Question: Why do the satellites show a coupling between equivalent protons when the main line does not?

I am looking at a model disilane, H–Si–Si–H′, in a liquid. The remaining substituents carry no spin. The two protons are equivalent by symmetry, so they should give a single line whatever their mutual coupling J is. Now let a small fraction p of the silicon atoms be a spin-1/2 isotope X. I expected each satellite to be a single line too, since the bonding has not changed, but I am supposed to show that each is a doublet with spacing |J|. How can a nucleus that is not being observed make J visible? How large are the satellites compared with the main line, and when may I read them as a first-order spectrum? I would like to see it done in two different ways.

Answer

In a molecule with one X, one proton is one bond away from X and the other is two bonds away. X therefore displaces their resonance frequencies by different amounts, and two protons with different frequencies show their coupling. I will derive the positions and areas of the lines first from the stationary states, and then from the equations of motion of the transverse magnetisation, without finding any state.

1. Model and conventions

Both derivations start from four premises.

(a) The molecule tumbles isotropically, so shifts and couplings enter as scalars and there is no dipolar term. The atoms do not exchange and the spins do not relax during the observation. A line is described by its position and its area.

(b) The two silicon sites are equivalent by symmetry. Each holds X with probability p, independently of the other, and a spinless isotope otherwise. The substitution may shift the proton frequencies (the isotope shifts), but it leaves J unchanged.

(c) The Larmor frequencies of the protons and of X differ by so much more than the couplings that the X–H couplings are kept in secular form, as products of z components. The proton–proton coupling is kept whole.

(d) The equilibrium density operator is taken to first order in hν₀/(k_B T), where ν₀ is the proton frequency of the molecule without X and T is the temperature. In the populations, shifts and couplings are dropped beside ν₀.

Spin operators are dimensionless, and ℋ is the Hamiltonian divided by h, so that it is in hertz. The z axis points against the field, which makes the proton Zeeman term +ν₀ times the z component of the spin. Let A be the spin of the proton bound to X, B the spin of the other proton, and F = A + B. Raising and lowering operators are A₊ = A_x + iA_y and A₋ = A_x − iA_y, and likewise for B and F. The states α and β have z components +1/2 and −1/2.

The term ν₀F_z and the Zeeman term of X commute with the rest of the Hamiltonian. I remove both, so that all frequencies are offsets from ν₀. The molecule without X, which I call the parent, then has

ℋ₀ = J A·B.   (1)

A molecule with one X has

ℋ = ν_A A_z + ν_B B_z + J A·B + ¹J A_z X_z + ²J B_z X_z.   (2)

Here ν_A and ν_B are the isotope shifts, and ¹J and ²J are the X–H couplings over one and two bonds. For ν_A = ν_B the protons have the same shift but different couplings to X, which is the spin system called AA′X. For ν_A ≠ ν_B it is ABX. Equation (2) covers both.

Introduce the sums and differences

σ = (ν_A + ν_B)/2,   Δ = ν_A − ν_B,
K = (¹J + ²J)/2,   L = (¹J − ²J)/2.

Collecting the terms of (2) that are even and odd under exchange of the protons gives

ℋ = (σ + K X_z) F_z + (Δ/2 + L X_z)(A_z − B_z) + J A·B.   (3)

The middle term is the one that distinguishes the two protons.

2. First derivation: stationary states and transition strengths

Splitting the problem. X_z commutes with (3), so each eigenstate can be given a definite value m = ±1/2 of X_z. The proton operator F₊ does not change m. The proton spectrum is therefore the sum of two subspectra, one for each m, and each comes from a two-proton Hamiltonian

ℋ± = c± F_z + ½δ±(A_z − B_z) + J A·B,   (4)

with

c± = σ ± (¹J + ²J)/4,
δ± = Δ ± (¹J − ²J)/2.   (5)

So c is the centre of the subspectrum and δ is the effective shift difference between the protons. I drop the label ± while working within one subspectrum.

Energies. Use the triplet states |αα⟩, |T₀⟩ = (|αβ⟩ + |βα⟩)/√2 and |ββ⟩, and the singlet |S⟩ = (|αβ⟩ − |βα⟩)/√2. Since A·B = F²/2 − 3/4, the operator A·B equals 1/4 on the triplet and −3/4 on the singlet. The operator A_z − B_z gives zero on |αα⟩ and |ββ⟩, turns |T₀⟩ into |S⟩, and turns |S⟩ into |T₀⟩.

Two states are thus eigenstates already, with

E(αα) = c + J/4,   E(ββ) = −c + J/4.

In the space of |T₀⟩ and |S⟩, where F_z = 0, the matrix elements are

⟨T₀|ℋ|T₀⟩ = J/4,   ⟨S|ℋ|S⟩ = −3J/4,   ⟨S|ℋ|T₀⟩ = δ/2.

This block is −J/4 times the unit matrix, plus a traceless symmetric matrix with diagonal elements ±J/2 and off-diagonal element δ/2. Define

D = √(J² + δ²),   cos φ = J/D,   sin φ = δ/D.   (6)

I take D > 0; for D = 0 equation (4) reduces to cF_z, which gives one line at c. The remaining eigenstates and energies are

|u⟩ = cos(φ/2)|T₀⟩ + sin(φ/2)|S⟩,   E(u) = −J/4 + D/2,
|v⟩ = −sin(φ/2)|T₀⟩ + cos(φ/2)|S⟩,   E(v) = −J/4 − D/2.

Transitions. By the golden rule, a weak radio-frequency field drives the transition from i to f at a rate proportional to the strength |⟨f|F₊|i⟩|². The total spin acts on the basis as

F₊|ββ⟩ = √2 |T₀⟩,   F₊|T₀⟩ = √2 |αα⟩,   F₊|S⟩ = 0.

The states u and v therefore take part in transitions through their triplet components. Each of the two transitions involving u has strength 2cos²(φ/2) = 1 + J/D, and each of the two involving v has strength 2sin²(φ/2) = 1 − J/D. The four strengths add up to 4. Subtracting the energies, and dividing the strengths by 4 to get weights that add up to 1, gives

ββ → u:   position c + (D − J)/2,   weight (1 + J/D)/4
u → αα:   position c − (D − J)/2,   weight (1 + J/D)/4
ββ → v:   position c − (D + J)/2,   weight (1 − J/D)/4
v → αα:   position c + (D + J)/2,   weight (1 − J/D)/4.   (7)

The parent. For (1) the eigenstates are the triplet and the singlet themselves. The transitions ββ → T₀ and T₀ → αα each have strength 2, and both lie at zero offset because J raises all three triplet levels by J/4. The singlet lies J below the triplet, but no transition reaches it. This is why the main line does not show J. In the labelled molecule δ mixes the singlet with T₀, and the singlet–triplet separation enters the observed frequencies.

Areas. The area of a line is proportional to its strength times the population difference of its two levels. By premise (d), that difference is hν₀/(k_B T) divided by the number Z of spin states of the molecule, which is 4 for the parent and 8 with one X. In units of the common factor, a parent molecule contributes a total area 4/4 = 1. A molecule with one X contributes 4/8 = 1/2 to each of its two subspectra.

By premise (b), the fraction of molecules without X is (1 − p)², and the fraction with X at one specified site and not at the other is p(1 − p). The area of one subspectrum from one site, relative to the parent line, is therefore

r = ½ p(1 − p)/(1 − p)² = p/[2(1 − p)].   (8)

With n independent sites the two fractions are (1 − p)ⁿ and p(1 − p)ⁿ⁻¹, so the ratio per site is the same. In H–Si–Si–H′ the two sites give identical spectra, because moving X to the other site just exchanges the names of the protons. Each subspectrum then has the relative area 2r, and its lines have

area/(parent area) = [p/(1 − p)] (1 ± J/D)/4,   (9)

with the upper sign for the lines at c ± (D − J)/2 and the lower sign for those at c ± (D + J)/2.

3. Second derivation: equations of motion after a pulse

The signal. By premise (d), the part of the equilibrium density operator that carries proton magnetisation is proportional to F_z/Z, where Z is the trace of the unit operator. A short π/2 pulse on the protons turns F_z into F_x = (F₊ + F₋)/2. The detected quantity is the expectation value of F₊, which evolves in the Heisenberg picture according to

dF₊(t)/dt = 2πi [ℋ, F₊(t)].

Because F_z is conserved, F₊(t) raises F_z by one unit at all times, and the trace of F₊(t)F₊ vanishes. Apart from a factor common to all molecules, the signal of one molecule is

s(t) = Tr[F₊(t)F₋]/Z.   (10)

Each proton contributes 1/2 to Tr[F₊F₋]/Z, so s(0) = 1 however many X nuclei are present. A term w exp(2πiνt) in s(t) is a line of area w at the offset ν.

For the parent, A·B is a scalar and commutes with every component of the total spin. Hence F₊(t) = F₊, and the signal is s₀(t) = 1. This is a single line at zero offset, with no trace of J.

A closed set of operators. For the molecule with one X, introduce the projectors Π± = ½ ± X_z. They add up to 1, commute with ℋ and with all proton operators, and obey X_z Π± = ±½Π±. For any proton operator O, equation (3) then gives

[ℋ, OΠ±] = [cF_z + d(A_z − B_z) + J A·B, O] Π±,

where c = σ ± K/2 and d = (Δ ± L)/2. In the notation of (5), d is δ/2. The two parts F₊Π₊ and F₊Π₋ of the magnetisation thus evolve separately. Repeated commutation generates four proton operators:

O₁ = A₊ + B₊,
O₂ = A₊ − B₊,
O₃ = 2(A₊B_z − A_zB₊),
O₄ = 2(A₊B_z + A_zB₊).

The first is the observed magnetisation, the second is the difference between the two protons' magnetisations, and the last two are correlations between the protons.

Each of them raises F_z by one unit, so [F_z, O_k] = O_k. Commutation with A_z − B_z multiplies a term containing A₊ by +1 and a term containing B₊ by −1. It therefore exchanges O₁ with O₂, and O₃ with O₄.

For the coupling, write A·B = A_zB_z + ½(A₊B₋ + A₋B₊) and use [A_z, A₊] = A₊ and ½[A₊, A₋] = A_z. This gives

[A·B, A₊] = A₊B_z − A_zB₊ = O₃/2,   [A·B, B₊] = −O₃/2,

so that [A·B, O₁] = 0 and [A·B, O₂] = O₃.

The other two commutators follow from Dirac's identity for two spins 1/2, which says that P = ½ + 2(A·B) is the operator that exchanges them, with P² = 1. The operator O₄ is even under exchange and so commutes with A·B. The operator O₂ is odd, PO₂P = −O₂, which gives O₃ = ½[P, O₂] = PO₂. It follows that

[A·B, O₃] = ½(O₂ − PO₂P) = O₂.

Leaving the projector understood, the complete set is

[ℋ, O₁] = cO₁ + dO₂,
[ℋ, O₂] = cO₂ + dO₁ + JO₃,
[ℋ, O₃] = cO₃ + JO₂ + dO₄,
[ℋ, O₄] = cO₄ + dO₃.   (11)

These equations form a chain O₁, O₂, O₃, O₄ whose links are d, J and d. The magnetisation starts at one end. For d = 0 it stays there and does not reach the link that contains J.

Solving the chain. Write

O₁(t) = exp(2πict) [a₁(t)O₁ + a₂(t)O₂ + a₃(t)O₃ + a₄(t)O₄],

with a₁(0) = 1 and the other three coefficients zero at t = 0. Equations (11) become

da₁/dt = 2πi d a₂,
da₂/dt = 2πi (d a₁ + J a₃),
da₃/dt = 2πi (J a₂ + d a₄),
da₄/dt = 2πi d a₃,

where the d on the right-hand sides is the constant δ/2. The trace of O_kF₋ over the proton states is 4 for k = 1 and zero for the other three. Each projector has trace 1 over the states of X, and Z = 8. Equation (10) therefore gives, for a molecule with one X,

s₁(t) = ½ Σ± exp(2πic±t) a₁(t; δ±).   (12)

To find a₁, define the Laplace transforms

G_k(z) = 2πi ∫₀^∞ exp(−2πizt) a_k(t) dt,   Im z < 0.

With this normalisation a term w exp(2πiλt) in a_k becomes w/(z − λ). The poles of G₁ are then the line positions measured from c, and its residues are the weights. The differential equations turn into

zG₁ − dG₂ = 1,
zG₂ − dG₁ − JG₃ = 0,
zG₃ − JG₂ − dG₄ = 0,
zG₄ − dG₃ = 0.

Eliminate from the bottom upwards. The last equation gives G₄ = dG₃/z. The third then gives G₃ = JzG₂/(z² − d²), and the second gives G₂ = d(z² − d²)G₁/[z(z² − d² − J²)]. Inserting this in the first,

G₁(z) = z(z² − d² − J²)/[(z² − d²)² − J²z²].   (13)

The denominator is a difference of two squares, and the fraction separates into

G₁(z) = ½ (z + J)/(z² + Jz − d²) + ½ (z − J)/(z² − Jz − d²).

Both quadratics have the discriminant J² + 4d² = J² + δ², which I again call D². The first term has its poles at z = (−J ± D)/2, where the residue is

½ (z + J)/(2z + J) = (1 ± J/D)/4.

The second term follows by reversing the sign of J. Its poles are at z = (J ± D)/2, with residues (1 ∓ J/D)/4. Thus the poles at ±(D − J)/2 have weight (1 + J/D)/4, and those at ±(D + J)/2 have weight (1 − J/D)/4. These are the four lines of (7). Adding the four exponentials gives the signal itself:

a₁(t) = cos(πJt) cos(πDt) + (J/D) sin(πJt) sin(πDt).   (14)

For δ = 0, D equals |J| and (14) becomes cos² + sin² = 1. For general δ its expansion at short times is

a₁(t) = 1 − d²(2πt)²/2! + d²(d² + J²)(2πt)⁴/4! − …

The coupling first appears at fourth order in t, and there it is multiplied by d². This matches the chain: the magnetisation has to cross the links d and J and come back over both.

The whole sample. Signals from different molecules add. Each site contributes a factor 1 − p if it is spinless and p if it holds X, so the sample gives

s_total(t) = (1 − p)² s₀(t) + 2p(1 − p) s₁(t) + p² s₂(t),

where s₂ is the signal of a molecule with two X nuclei. Divide by the parent amplitude (1 − p)² and insert (12):

s_total(t)/(1 − p)² = 1 + [p/(1 − p)] Σ± exp(2πic±t) a₁(t; δ±) + [p/(1 − p)]² s₂(t).   (15)

Since a₁(0) = 1, each subspectrum has the relative area p/(1 − p), or p/[2(1 − p)] for each of the two sites. Multiplying by the residues gives (9) again. Since s₂(0) = 1, the doubly labelled molecules have the total relative area p²/(1 − p)². By satellites I mean the lines of the singly labelled molecules, and all areas are counted by isotopic species.

4. What the result says

Four doublets of spacing |J|. The lines of one subspectrum can be regrouped as

c + D/2 ± J/2   and   c − D/2 ± J/2.

Each pair is a doublet with spacing |J|, whatever the size of δ. For δ ≠ 0 both of its lines have nonzero weight. Each doublet contains one line of weight (1 + J/D)/4 and one of weight (1 − J/D)/4, so it carries half of its subspectrum. The two subspectra thus give four doublets, each with the area p/[2(1 − p)] relative to the parent. Within a doublet, the stronger line is the one nearer to the centre c of its own subspectrum.

Reversing the sign of J permutes the four entries of (7) and leaves the pattern unchanged, so the spectrum gives the magnitude of J and not its sign. Reversing the signs of ¹J and ²J together exchanges the two subspectra and also leaves the pattern unchanged.

The first-order limit. A first-order spectrum is the one obtained by replacing J A·B with J A_zB_z. It has lines of equal weight at c ± δ/2 ± J/2, with the two signs independent. By (5), the midpoints of its doublets are

ν_A ± ¹J/2   and   ν_B ± ²J/2.

When |¹J| exceeds |²J| and the isotope shifts are small beside their difference, the first pair are the outer satellites, which belong to the proton bound to X. The second pair are the inner satellites, which belong to the other proton.

The departure from this pattern follows from (7). The midpoint of each doublet lies farther from c than its first-order position by

(D − |δ|)/2 = J²/[2(D + |δ|)] ≤ J²/(4|δ|),   (16)

and each weight differs from 1/4 by the fraction |J|/D, which is at most |J/δ|. The spectrum is therefore first order when |δ| ≫ |J| holds in both subspectra. The smaller of |δ₊| and |δ₋| is the difference between |L| and |Δ|, so the condition is

| |¹J − ²J|/2 − |Δ| | ≫ |J|.   (17)

When the difference of the isotope shifts is small beside |¹J − ²J|/2, this reduces to

|¹J − ²J|/2 ≫ |J|.

For 0 < |Δ| < 2|L|, the isotope shift increases |δ| in one subspectrum and decreases it in the other. For |Δ| = |L| one subspectrum has δ = 0 and collapses to a single line, however large L is.

The opposite limit. For |δ| ≪ |J| the two strong lines of a subspectrum are separated by D − |J|, which is at most δ²/(2|J|). The two weak lines together have the weight (1 − |J|/D)/2, which is at most δ²/(4J²). As δ goes to zero, the doublet spacing stays at |J|, and the coupling disappears from the spectrum because one line of each doublet loses its area.

The ratio |δ|/|J| alone fixes the weights (7) of the two lines of a doublet, which are plotted against it from one limit to the other. On the left the weaker line vanishes and J is hidden, as in the parent; on the right both weights approach the first-order value 1/4, while the spacing is |J| throughout. The vertical line marks the m = +1/2 subspectrum of the model disilane of section 5, where |δ|/|J| = 15.1 and the two lines are still slightly unequal.

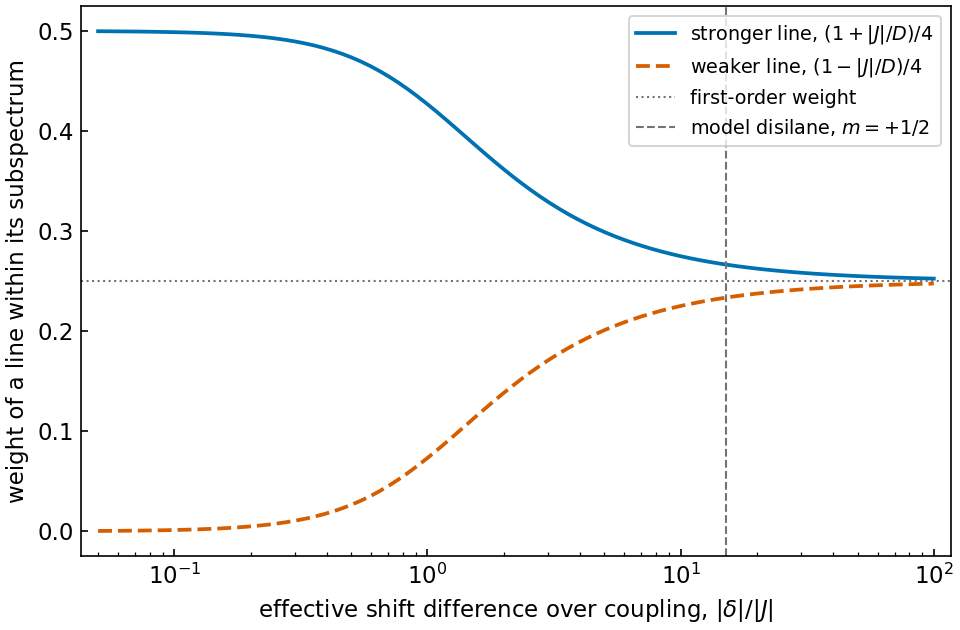

A symmetrically placed X. Suppose a molecule has a single X site, with the same coupling J_X to each of any number of protons that share one shift σ. Its Hamiltonian is (σ + J_X X_z)F_z plus scalar proton–proton couplings, where F is now the sum of all the proton spins. Each scalar coupling commutes with F₊, so the normalised signal is exp(2πiσt) cos(πJ_X t). There are two unsplit satellites at σ ± J_X/2, each with the area p/[2(1 − p)] relative to the parent. Your expectation of single lines is right for such a molecule. To reveal J, the isotope has to distinguish between the protons.

5. Numbers for the model disilane

Take the following assumed parameters, which define a model and are not data for a real compound:

p = 0.05
¹J = −200 Hz,   ²J = −20 Hz,   J = 6 Hz
ν_A = −0.5 Hz,   ν_B = −0.1 Hz

Equations (5) and (6) give

m = +1/2:   c₊ = -55.30 Hz,   δ₊ = -90.40 Hz,   D₊ = 90.60 Hz
m = −1/2:   c₋ = 54.70 Hz,   δ₋ = 89.60 Hz,   D₋ = 89.80 Hz

From (7) and (9), the eight satellite lines have these offsets and these areas relative to the parent line:

Outer doublet, m = +1/2:
-103.60 Hz with 1.23 %, and -97.60 Hz with 1.40 %

Inner doublet, m = +1/2:
-13.00 Hz with 1.40 %, and -7.00 Hz with 1.23 %

Inner doublet, m = −1/2:
6.80 Hz with 1.23 %, and 12.80 Hz with 1.40 %

Outer doublet, m = −1/2:
96.60 Hz with 1.40 %, and 102.60 Hz with 1.23 %

Every doublet has the spacing 6.00 Hz, which is the coupling hidden in the parent line, and the area 2.63 % of the parent. All the lines of the doubly labelled molecules together amount to 0.277 % of the parent.

The left side of (17) is 14.9 times |J|. The midpoints of the two outer doublets are 200.20 Hz apart. A first-order reading would take this distance for |¹J| and would overestimate it by 0.1998 Hz, which is the sum of the displacements (16) for the two subspectra. The corresponding sum of the bounds in (16) is 0.2000 Hz. The weaker line of an m = +1/2 doublet has 0.876 times the area of the stronger one. The areas thus depart from the first-order pattern by a larger fraction than the distance does, because their correction is linear in J/δ, while the relative correction to the distance is quadratic.

6. What each route assumes

Both routes use premises (a) to (d) and the Hamiltonian (2). In both, the conservation of X_z is what separates the two subspectra. It rests on the secular form of the X–H coupling and on the absence of relaxation and exchange. Both take the abundance factors from the independent occupation of the sites. Both find the J of the labelled molecule, and it is premise (b) that identifies this with the J of the parent.

The first route assumes in addition that the spectrum is recorded with a field weak enough for the golden rule to hold and for the populations to keep their equilibrium values. It uses the conservation of F_z to reduce the diagonalisation to a block of two states. It yields the energy levels and assigns each line to a pair of them, and it explains the hidden coupling by the absence of transitions between singlet and triplet.

The second route assumes instead a pulse short and strong enough to rotate both protons by the same angle in every isotopic species, followed by free evolution. It uses neither eigenstates nor transition rates. It relies on the closure of the commutators on four operators, which was obtained from the exchange identity for two spins 1/2. It yields the signal as a function of time, and it explains the hidden coupling by the fact that A·B commutes with the observed magnetisation.

The two sets of experimental conditions lead to the same spectrum because the trace (10), written out in eigenstates of ℋ, is

s(t) = (1/Z) Σ |⟨f|F₊|i⟩|² exp[2πi(E_f − E_i)t],

with the sum running over all i and f. Its frequencies and amplitudes are the positions and areas of the first route. Neither route assumes that J is small beside δ, or that p is small. Condition (17) is needed for reading the doublets as first-order multiplets, and a small p is needed for the doubly labelled molecules, with relative area p²/(1 − p)², to contribute little beside the satellites, whose total relative area is 2p/(1 − p).